Appendix A. Classical hypervirial relations and anharmonic moments

A.1 Premises and notation

Consider a system with ν Cartesian coordinates xᵢ, collected in the vector x, with conjugate momenta pᵢ and constant masses Mᵢ. Its Hamiltonian is

H = Σᵢ pᵢ²/(2Mᵢ) + U(x).   (A1)

The derivation rests on three premises.

(i) The system obeys classical statistics and is in canonical equilibrium at a temperature T > 0. The Boltzmann constant is k, and θ = kT is the thermal energy.

(ii) The accessible region Ω is either the whole coordinate space or a bounded region enclosed by a piecewise smooth hard wall. The potential U is independent of temperature, bounded below, and continuously differentiable on Ω, wall included.

(iii) The configuration integral Z = ∫ exp(−U/θ) dx, taken over Ω, is finite for every θ > 0.

By (A1) the canonical weight exp(−H/θ) is the product of a momentum factor and a coordinate factor. The momentum integrals therefore cancel from the average of a function A(x), leaving

⟨A⟩ = (1/Z) ∫ A(x) exp(−U/θ) dx.   (A2)

Each momentum has a Gaussian distribution of variance Mᵢθ and contributes θ/2 to the mean energy, which is thus

E = νθ/2 + ⟨U⟩.   (A3)

The heat capacity is defined as C = dE/dT at fixed Ω. Premises (ii) and (iii) allow differentiation under the integral sign, because any power of U times the weight is bounded by a constant times the weight at a higher temperature. The derivative of exp(−U/θ) with respect to θ is (U/θ²) exp(−U/θ). Applying this to the numerator and the denominator of ⟨U⟩ gives

C/k = ν/2 + d⟨U⟩/dθ = ν/2 + (⟨U²⟩ − ⟨U⟩²)/θ².   (A4)

A.2 The hypervirial relation

Let B(x) be a vector field with ν components. It is called regular if it is continuously differentiable on Ω, wall included, and if the averages of |B|, |div B| and |B·∇U| are finite. For such a field the product rule gives

div[B exp(−U/θ)] = [div B − (B·∇U)/θ] exp(−U/θ).   (A5)

Suppose first that Ω is bounded. Integrate (A5) over Ω, convert the left side into a surface integral by Gauss's theorem, and multiply by θ/Z. With n̂ the outward unit normal, the result is

⟨B·∇U⟩ = θ⟨div B⟩ − (θ/Z) ∮ (B·n̂) exp(−U/θ) dS.   (A6)

Suppose next that Ω is the whole space. Choose a smooth function χ with values between 0 and 1 that equals 1 for |x| ≤ R and 0 for |x| ≥ 2R. If χ is obtained by rescaling one fixed function, its gradient obeys |∇χ| ≤ G/R with a constant G independent of R. The field χB vanishes on and outside the sphere of radius 2R, so Gauss's theorem produces no surface term for it. Since div(χB) = χ div B + B·∇χ, equation (A5) written for χB integrates to

⟨χ (B·∇U − θ div B)⟩ = θ⟨B·∇χ⟩.   (A7)

The right side is bounded in magnitude by θG⟨|B|⟩/R and tends to zero as R → ∞. On the left, χ tends to 1 at every point, and the integrand is bounded by |B·∇U| + θ|div B|, whose average is finite. The dominated convergence theorem then yields the hypervirial relation

⟨B·∇U⟩ = kT ⟨div B⟩.   (A8)

It holds for every regular field in the whole space. By (A6) it also holds in a bounded region for every regular field with B·n̂ = 0 on the wall. The wall condition cannot be dropped: for U = 0 on an interval and B = x, the left side of (A8) is zero and the right side is θ, and the surface term of (A6) makes up the difference.

A.3 Special cases

In this section Ω is the whole space unless stated otherwise, and each field used is taken to be regular. If B has the single nonzero component A(x), along the coordinate xᵢ, then (A8) reads

⟨A ∂U/∂xᵢ⟩ = θ⟨∂A/∂xᵢ⟩.   (A9)

The choice A = 1 shows that the mean force on each coordinate vanishes. The choice A = xⱼ gives the equipartition theorem, and its sum over i = j gives the virial theorem:

⟨xⱼ ∂U/∂xᵢ⟩ = θδᵢⱼ,   ⟨x·∇U⟩ = νθ.   (A10)

Here δᵢⱼ is the Kronecker symbol. If U is a positive definite quadratic form, Euler's theorem on homogeneous functions gives x·∇U = 2U, and hence

⟨U⟩ = νθ/2.   (A11)

For a single coordinate, take B = xⁿ with n = 0, 1, 2, … and write U′ = dU/dx. Equation (A8) becomes

⟨xⁿU′⟩ = nθ⟨xⁿ⁻¹⟩,   (A12)

where the right side is read as zero for n = 0. On a bounded interval from x₋ to x₊, equation (A6) shows that the wall term

Wₙ = (θ/Z) [x₊ⁿ exp(−U(x₊)/θ) − x₋ⁿ exp(−U(x₋)/θ)]   (A13)

must be subtracted from the right side of (A12).

A.4 The anharmonic oscillator and its moment hierarchy

Now let ν = 1 and

U = cx² − gx³ − fx⁴,   c > 0,   (A14)

with constant coefficients c, g and f. If f > 0, or if f = 0 and g ≠ 0, this polynomial is unbounded below and Z diverges on the whole line. The accessible region must therefore be specified along with the potential, which requires a fourth premise.

(iv) The region Ω is an interval with x = 0 in its interior, and there is a constant c′ > 0 such that

U(x) ≥ c′x² throughout Ω.   (A15)

Since U/x² = c − gx − fx² tends to c at the origin, a sufficiently short interval satisfies (iv) for any g and f. For f < 0 the minimum of c − gx − fx² on the whole line is c + g²/(4f). The whole line therefore satisfies (iv) when f < −g²/(4c). In that case (A15) bounds the weight by a Gaussian, so all moments exist and every field xⁿ is regular.

Define the moments mₙ = ⟨xⁿ⟩, with m₀ = 1. Inserting U′ = 2cx − 3gx² − 4fx³ into (A12) gives the hierarchy

2c mₙ₊₁ − 3g mₙ₊₂ − 4f mₙ₊₃ = nθ mₙ₋₁ − Wₙ,   (A16)

with Wₙ = 0 on the whole line. Introduce the abbreviations

s = θ/(2c),   γ = 3g/(2c),   φ = 2f/c.   (A17)

The quantity s is the variance of the harmonic oscillator with g = f = 0 on the whole line. Dividing (A16) by 2c and leaving out the wall term, which is bounded in the next section, gives

mₙ₊₁ = ns mₙ₋₁ + γ mₙ₊₂ + φ mₙ₊₃.   (A18)

Each equation involves moments higher than the one on its left side. To solve the hierarchy order by order, the power of s with which each moment begins must be established first.

A.5 Orders of the moments

The symbol O(sʲ), or O(θʲ), denotes a remainder bounded by a constant times sʲ as T → 0 at fixed c, g, f and Ω. Put η = √s and x = ηz. The Boltzmann weight becomes

w(z, η) = exp(−z²/2 + ηγz³/3 + η²φz⁴/4).   (A19)

Taylor's theorem in η, carried to an order L, gives

w = exp(−z²/2) [1 + ηP₁(z) + η²P₂(z) + …] + remainder,   (A20)

where the Pⱼ are polynomials, beginning with P₁ = γz³/3 and P₂ = φz⁴/4 + γ²z⁶/18. The weight is unchanged when z and η change sign together. Hence Pⱼ is even in z for even j and odd in z for odd j.

The remainder is ηᴸ⁺¹ times a polynomial in z and η′ times w(z, η′), for some η′ between 0 and η. If ηz lies in Ω, so does η′z, because Ω is an interval containing the origin. The bound (A15) then gives w(z, η′) ≤ exp[−c′z²/(2c)]. The remainder, multiplied by any power of z and integrated, is consequently of order ηᴸ⁺¹.

For a bounded interval the limits of the z integration are x₋/η and x₊/η. Moving them to infinity in the retained terms adds Gaussian tails, which vanish faster than any power of η. The moments

mₙ = ηⁿ ∫ zⁿ w dz / ∫ w dz   (A21)

thus have asymptotic expansions in η whose coefficients do not depend on Ω.

By parity, the integral of zⁿPⱼ exp(−z²/2) over the whole line vanishes when n + j is odd. The denominator of (A21) is therefore a series in η² that begins with √(2π). The numerator, with its factor ηⁿ, contains the powers ηⁿ⁺ʲ with n + j even. Every moment is then a series in whole powers of s, and

m₂ⱼ = O(sʲ),   m₂ⱼ₋₁ = O(sʲ),   j = 1, 2, ….   (A22)

An odd moment is thus of the same order as the even moment just above it.

The same argument shows that Z begins with √(2πs). Let ℓ be the distance from the origin to the nearer wall. By (A13) and (A15), |Wₙ| is at most a constant times √θ exp(−c′ℓ²/θ) at low temperature. The wall term vanishes faster than any power of θ, so (A18) holds to every order in s.

A.6 Solution of the hierarchy

According to (A22), for odd n both anharmonic terms in (A18) are one order higher in s than the left side. For even n the term in γ is of the same order as the left side, and the term in φ is one order higher. The equations can therefore be solved by alternating between even and odd moments.

Step 1: even moments at leading order. For odd n, equation (A18) reduces at leading order to mₙ₊₁ = ns mₙ₋₁. Starting from m₀ = 1 and taking n = 1, 3, 5 gives

m₂ = s + O(s²),
m₄ = 3s² + O(s³),
m₆ = 15s³ + O(s⁴).   (A23)

Step 2: odd moments at leading order. For even n, equation (A18) reduces to mₙ₊₁ = ns mₙ₋₁ + γmₙ₊₂. Taking n = 0, 2, 4 in turn and using (A23) gives

m₁ = γs + O(s²),
m₃ = 2s(γs) + γ(3s²) + O(s³) = 5γs² + O(s³),
m₅ = 4s(5γs²) + γ(15s³) + O(s⁴) = 35γs³ + O(s⁴).   (A24)

Step 3: first correction to the even moments. The equations for n = 1 and n = 3 are m₂ = s + γm₃ + φm₄ and m₄ = 3s m₂ + γm₅ + φm₆. In their anharmonic terms the leading values (A23) and (A24) suffice. The first equation gives the corrected m₂. In the second, the coefficient of s³ is then 3(5γ² + 3φ) + 35γ² + 15φ, so that

m₂ = s + (5γ² + 3φ)s² + O(s³),
m₄ = 3s² + (50γ² + 24φ)s³ + O(s⁴).   (A25)

Step 4: first correction to the odd moments. The equation for n = 0 is m₁ = γm₂ + φm₃, in which the coefficient of s² is γ(5γ² + 3φ) + 5γφ. The equation for n = 2 is m₃ = 2s m₁ + γm₄ + φm₅, in which the coefficient of s³ is 2γ(5γ² + 8φ) + γ(50γ² + 24φ) + 35γφ. Collecting terms,

m₁ = γs + γ(5γ² + 8φ)s² + O(s³),
m₃ = 5γs² + γ(60γ² + 75φ)s³ + O(s⁴).   (A26)

A.7 Mean displacement and cumulants

The cumulants κₙ are defined by the generating function

ln⟨exp(tx)⟩ = κ₁t + κ₂t²/2! + κ₃t³/3! + κ₄t⁴/4! + ….   (A27)

Expanding the exponential and then the logarithm, and comparing powers of t, gives

κ₁ = m₁,
κ₂ = m₂ − m₁²,
κ₃ = m₃ − 3m₁m₂ + 2m₁³,
κ₄ = m₄ − 4m₁m₃ − 3m₂² + 12m₁²m₂ − 6m₁⁴.   (A28)

The products follow from (A25) and (A26). For κ₂ one needs m₁² = γ²s² + O(s³). For κ₃ one needs, through order s³, m₁m₂ = γs² + γ(10γ² + 11φ)s³ and m₁³ = γ³s³. For κ₄ one needs, through the same order, m₁m₃ = 5γ²s³, m₂² = s² + (10γ² + 6φ)s³ and m₁²m₂ = γ²s³, while m₁⁴ is O(s⁴). Substitution into (A28) gives

κ₂ = s + (4γ² + 3φ)s² + O(s³),
κ₃ = 2γs² + γ(32γ² + 42φ)s³ + O(s⁴),
κ₄ = (12γ² + 6φ)s³ + O(s⁴).   (A29)

To return to the coefficients of the potential, define two dimensionless parameters, both proportional to T:

a = g²θ/c³,   b = fθ/c².   (A30)

By (A17), γ²s = 9a/8 and φs = b. For g ≠ 0 the cumulants then take the form

κ₁ = ⟨x⟩ = [3gθ/(4c²)] [1 + 45a/8 + 8b + O(θ²)],   (A31)

κ₂ = [θ/(2c)] [1 + 9a/2 + 3b + O(θ²)],   (A32)

κ₃ = [3gθ²/(4c³)] [1 + 18a + 21b + O(θ²)],   (A33)

κ₄ = [θ/(2c)]² [27a/2 + 6b + O(θ²)].   (A34)

To first order in T the mean displacement is ⟨x⟩ = 3gkT/(4c²). The third cumulant begins at order T². Both have the sign of g at low temperature, and neither contains f in its leading term. Dividing (A33) by twice the product of (A31) and (A32) gives

κ₃/(2κ₁κ₂) = 1 + 63a/8 + 10b + O(θ²).   (A35)

At leading order, therefore, κ₃ = 2κ₁κ₂: the mean displacement and the variance determine the third cumulant without further reference to the potential.

A.8 Mean energy and heat capacity

The mean potential energy is ⟨U⟩ = c m₂ − g m₃ − f m₄. The member n = 1 of (A16) gives c m₂ = θ/2 + (3g/2)m₃ + 2f m₄, apart from the wall term. Eliminating m₂ leaves

⟨U⟩ = θ/2 + (g/2)m₃ + f m₄.   (A36)

The leading values of the two remaining moments thus fix ⟨U⟩ through order θ². From (A23), (A24) and (A17) they are m₃ = 15gθ²/(8c³) and m₄ = 3θ²/(4c²). Adding the kinetic energy according to (A3) gives

E = θ + θ² [3f/(4c²) + 15g²/(16c³)] + O(θ³).   (A37)

Termwise differentiation of this expansion is justified by (A4). The variance of U is a combination of moments and their products, and it is O(θ²) by (A22). Hence dE/dθ has an expansion in whole powers of θ of its own. Integrating that expansion from θ = 0 must reproduce (A37), which fixes its coefficients:

C/k = 1 + kT [3f/(2c²) + 15g²/(8c³)] + O(T²).   (A38)

In terms of (A30), the term linear in T is 3b/2 + 15a/8. The cubic term of the potential raises the heat capacity at this order for either sign of g. The quartic term contributes with the sign of f, and the two contributions cancel when f = −5g²/(4c).

The configuration integral gives the same result by a second route. The normalised Gaussian averages of z⁴ and z⁶ are 3 and 15, so the average of P₂ in (A20) is 3φ/4 + 5γ²/6. Since P₁ is odd and averages to zero,

Z = √(πθ/c) [1 + 3b/4 + 15a/16 + O(θ²)].   (A39)

The identity ⟨U⟩ = θ² d(ln Z)/dθ then gives ⟨U⟩ = θ/2 + θ(3b/4 + 15a/16) + O(θ³), in agreement with (A37).

A.9 Range of validity

The relation (A8) rests on premises (i) to (iii), on the regularity of B and, where there is a wall, on B·n̂ = 0. Under these conditions it holds at every temperature and for any strength of anharmonicity. The hierarchy (A16) also holds at every temperature, for the potential (A14) under premise (iv). Equations (A31) to (A35) and (A37) to (A39) are asymptotic expansions of the classical averages for T → 0.

Suppose that finitely many terms of degree five and higher are added to (A14) while premise (iv) is kept. The argument of Section A.5 is unchanged, and (A18) acquires multiples of mₙ₊₄ and higher moments. By (A22) these lie beyond the orders retained in Steps 1 to 3, and they change ⟨U⟩ by O(θ³). The leading terms of κ₁ and κ₃, together with (A32), (A34) and (A38), therefore remain valid. A term in x⁵ does enter Step 4, through m₄ for n = 0 and through m₆ for n = 2. The corrections in (A31), (A33) and (A35) thus presuppose that there is no such term.

A.10 Illustration: third EXAFS cumulant of a model of Cu at 600 K

The first-shell cumulants of the extended X-ray absorption fine structure (EXAFS) are defined here as those of the distance r between an absorbing atom and a nearest neighbour. Write r = r₀ + x, where r₀ is the distance at the potential minimum, an assumed parameter of the model set to 2.5 Å. A photoelectron of wave number q gains the phase 2qr on its way to the neighbour and back. Putting t = 2iq in (A27) gives the averaged phase factor,

ln⟨exp(2iqr)⟩ = 2iq(r₀ + κ₁) − 2q²κ₂ − (4/3)iq³κ₃ + O(q⁴).   (A40)

The third cumulant thus contributes −(4/3)q³κ₃ to the phase.

The model takes x to be a single classical coordinate on the whole line, moving in the temperature-independent potential (A14). Three further premises fix c, g and f.

First, c is chosen so that the leading variance θ/(2c) equals the variance of a bond length in a harmonic face-centred cubic lattice. In this lattice, unstressed springs of stiffness K join nearest neighbours. Take N atoms in a periodic cubic box, so that there are 6N equivalent bonds. The potential energy is (K/2)Σξ², summed over bonds, where ξ is the relative displacement of two neighbours projected on their bond.

The springs form rigid tetrahedra and octahedra joined face to face, and the periodic boundaries exclude a rotation of the whole. With the centre of mass fixed, the energy is therefore a positive definite quadratic form in ν = 3N − 3 coordinates. Equation (A11) gives 3NK⟨ξ²⟩ = (3N − 3)θ/2, that is,

K⟨ξ²⟩ = (1 − 1/N) θ/2.   (A41)

For N → ∞, comparison of ⟨ξ²⟩ with θ/(2c) gives c = K.

The stiffness is matched to the elastic energy of uniform expansion. A linear strain ε along all three axes stretches each bond by r₀ε and stores the energy 3Kr₀²ε² per atom, in a volume r₀³/√2 per atom. In a cubic crystal with elastic constants C₁₁ and C₁₂, the same strain has the energy density (3/2)(C₁₁ + 2C₁₂)ε². Equating the two energy densities gives

c = K = r₀(C₁₁ + 2C₁₂)/(2√2).   (A42)

Second, the leading slope of the mean displacement, dκ₁/dT = 3gk/(4c²), is set equal to αr₀, where α is the linear expansion coefficient. This gives

g = 4c²αr₀/(3k).   (A43)

Third, the quartic coefficient is written f = −λg²/c, with the assumed value λ = 0.6. Since λ > 1/4, the condition f < −g²/(4c) is met and premise (iv) holds on the whole line.

At leading order κ₁ = αr₀T and κ₂ = kT/(2c). Equations (A35) and (A42) then give

κ₃ = αr₀kT²/K = 2√2 αkT²/(C₁₁ + 2C₁₂)   (leading order).   (A44)

Both assumed parameters, r₀ and λ, are absent from this leading term.

The compiled values for Cu are C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa at room temperature (Blaschke), and α = 16.5 ppm/K at 293 K (Kaye and Laby Online). The model uses them as temperature-independent constants. They give K = 36.3 N/m and the coefficients

c = 2.27 eV/Å²,   g = 3.28 eV/Å³,   f = −2.84 eV/Å⁴.

At T = 600 K the thermal energy is θ = 51.7 meV, and the expansion parameters are a = 0.0477 and b = −0.0286.

The table lists the leading terms of (A31), (A32), (A33) and (A38), and the same expressions with their first corrections. Its last column is obtained by numerical quadrature of (A2) with the full potential (A14), followed by (A28) and (A4). The heat capacity is that of the single coordinate x.

Quantity | Leading term | With first correction | Quadrature
κ₁ (Å) | 0.0248 | 0.0257 | 0.0247
κ₂ (Å²) | 0.0114 | 0.0129 | 0.0126
κ₃ (Å³) | 5.65 × 10⁻⁴ | 7.10 × 10⁻⁴ | 6.06 × 10⁻⁴
C/k | 1 | 1.047 | 1.019

The moments from the quadrature satisfy the hierarchy (A16). For n = 1, the terms 2c m₂, −3g m₃ and −4f m₄ are 59.9 meV, -15.3 meV and 7.1 meV. Their sum is 51.7 meV, equal to θ.

The quadrature value of κ₃ exceeds the leading term by 7.2 percent, whereas the first correction in (A33) adds 26 percent. For these parameters the correction overshoots, and the leading term is the closer of the two approximations.

The truncation of the expansion (A33) is tested over a range of temperatures in the figure, which shows the three values of κ₃, each divided by the leading term (A44), with c, g and f held at the values of the Cu model. The first correction gives the tangent to the quadrature curve as T → 0, as expected of an asymptotic expansion. With rising temperature the quadrature curve bends away below this line, and at 600 K it lies nearer to the leading term.

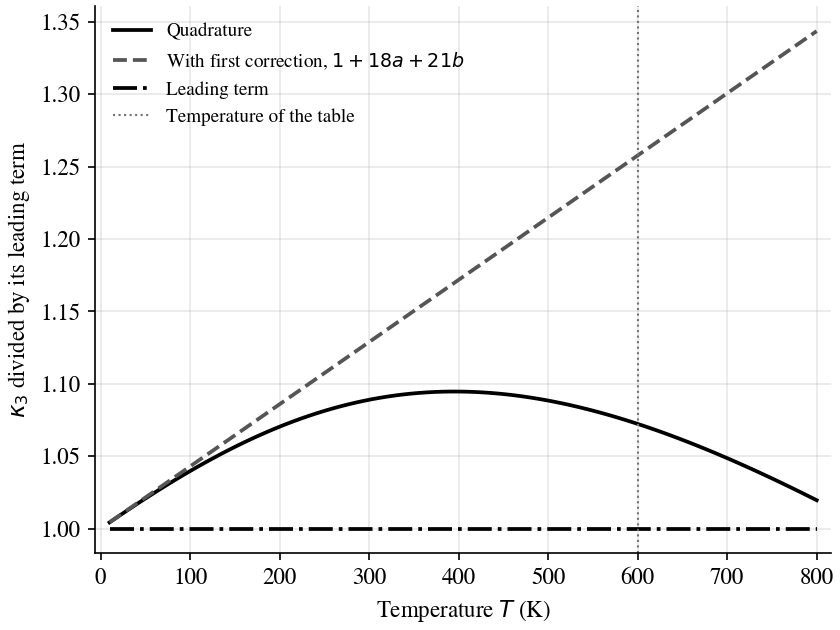

The third cumulant of the model Cu bond at 600 K is thus 5.65 × 10⁻⁴ Å³ from the leading-order formula (A44), and 6.06 × 10⁻⁴ Å³ for the full quartic potential with the assumed r₀ and λ. At q = 10 Å⁻¹, the latter value contributes −0.81 rad to the phase in (A40).